A shear wave in a piezoelectric crystal can be stiffened by the electric field that it generates, provided that mobile electrons do not screen the field. How pure the crystal must be depends on the frequency, and more steeply at high frequency than at low.

Take GaAs at 300 K, with a bulk shear wave travelling in the $xy$ plane and its displacement along $[001]$. Suppose a device needs the feedback to raise $c_{44}$ by at least 0.30 percent. The curves come from a linear model in which electrons drift and diffuse, with a mobility of 7000 cm²/Vs. A, B and C are waves along $[110]$ at 10 MHz, 100 MHz and 1 GHz; D is a 1 GHz wave travelling 15° from $[100]$.

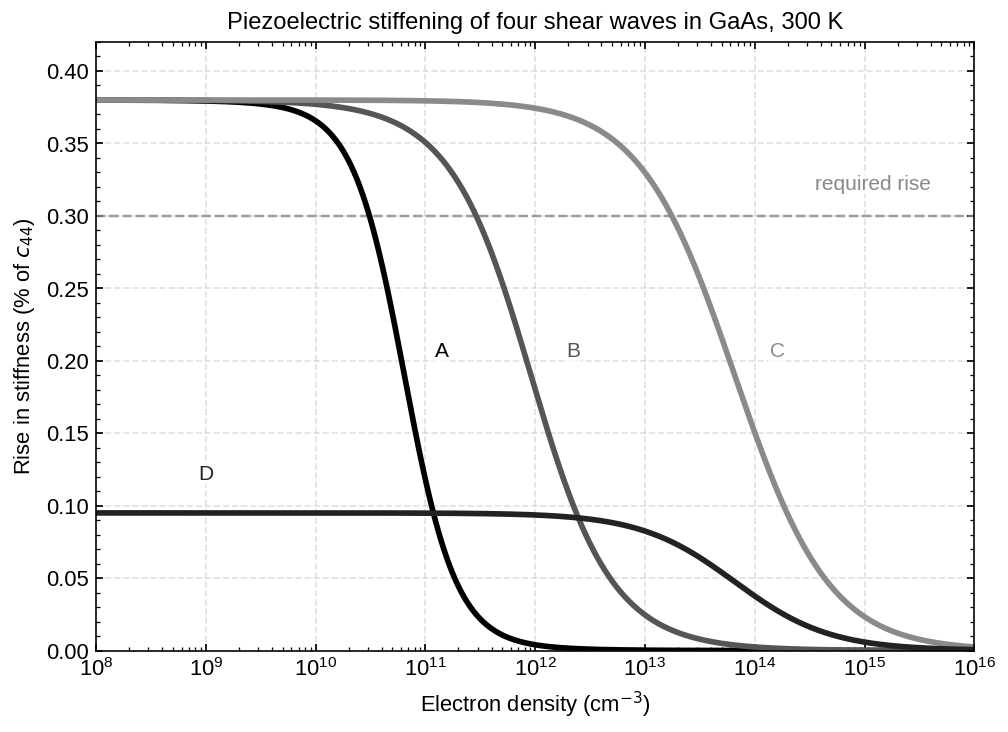

Direction comes first. D starts below the required line, so no purification can rescue it. Only the polarisation along the direction of travel builds up bound charge, and the stiffening scales as $\sin^2 2\theta$, where $\theta$ is the angle from $[100]$. At 15° this factor is one quarter; at 45°, along $[110]$, it is one.

Now follow the required line from A to B to C. Each step multiplies the frequency by ten, yet on the logarithmic density axis the second step is nearly twice as wide as the first. Two processes limit the screening. At low frequency the electrons must rearrange within a period, so the tolerable density grows in proportion to frequency. At high frequency the wavelength is short, and thermal diffusion smears out the screening charge before it can cancel the bound charge. The diffusion rate grows as the square of the wave number $k$, and so does the tolerable density. The two regimes meet near 100 MHz, at curve B.

In the diffusive regime the largest usable electron density is

$$N_{\max}\approx\frac{\varepsilon k_{\rm B}\Theta k^2}{q^2}\left(\frac{R_0}{R}-1\right),$$

where $\varepsilon$ is the permittivity, $\Theta$ the temperature, $q$ the elementary charge, $R_0$ the rise without free electrons and $R$ the rise required. The mobility has dropped out: a faster electron drifts into place more readily, but diffuses away more readily too.

Suppose the available wafer has $5\times10^{12}$ electrons per cm³. A vertical line at that density meets B far below the requirement and C above it, so the lowest usable frequency lies between 100 MHz and 1 GHz. To find it, read the density at which C crosses the required line, divide the wafer's density by it, and take the square root. The result, in GHz, is a little over one half.

That frequency leaves no margin, and the bracket in the formula shows how much margin matters. The plateau at 0.38 percent rests on a rough piezoelectric constant, which enters squared. If the constant is 10 percent smaller, the plateau drops to 0.308 percent. The bracket then changes from

$$\frac{0.380}{0.30}-1=0.267\quad\text{to}\quad\frac{0.308}{0.30}-1=0.027,$$

and the tolerable density falls tenfold. To keep the same wafer, the frequency must rise by $\sqrt{10}$, to about 1.7 GHz.

A designer who must allow for this uncertainty should therefore choose $[110]$ and about 2 GHz for this wafer. If the frequency is fixed at 1 GHz instead, the wafer should have about a tenth of the density at which C crosses the line, with some further reduction for margin. The square law should not be carried on to 10 GHz, where the wavelength is no longer long compared with the electrons' mean free path and the drift–diffusion description fails.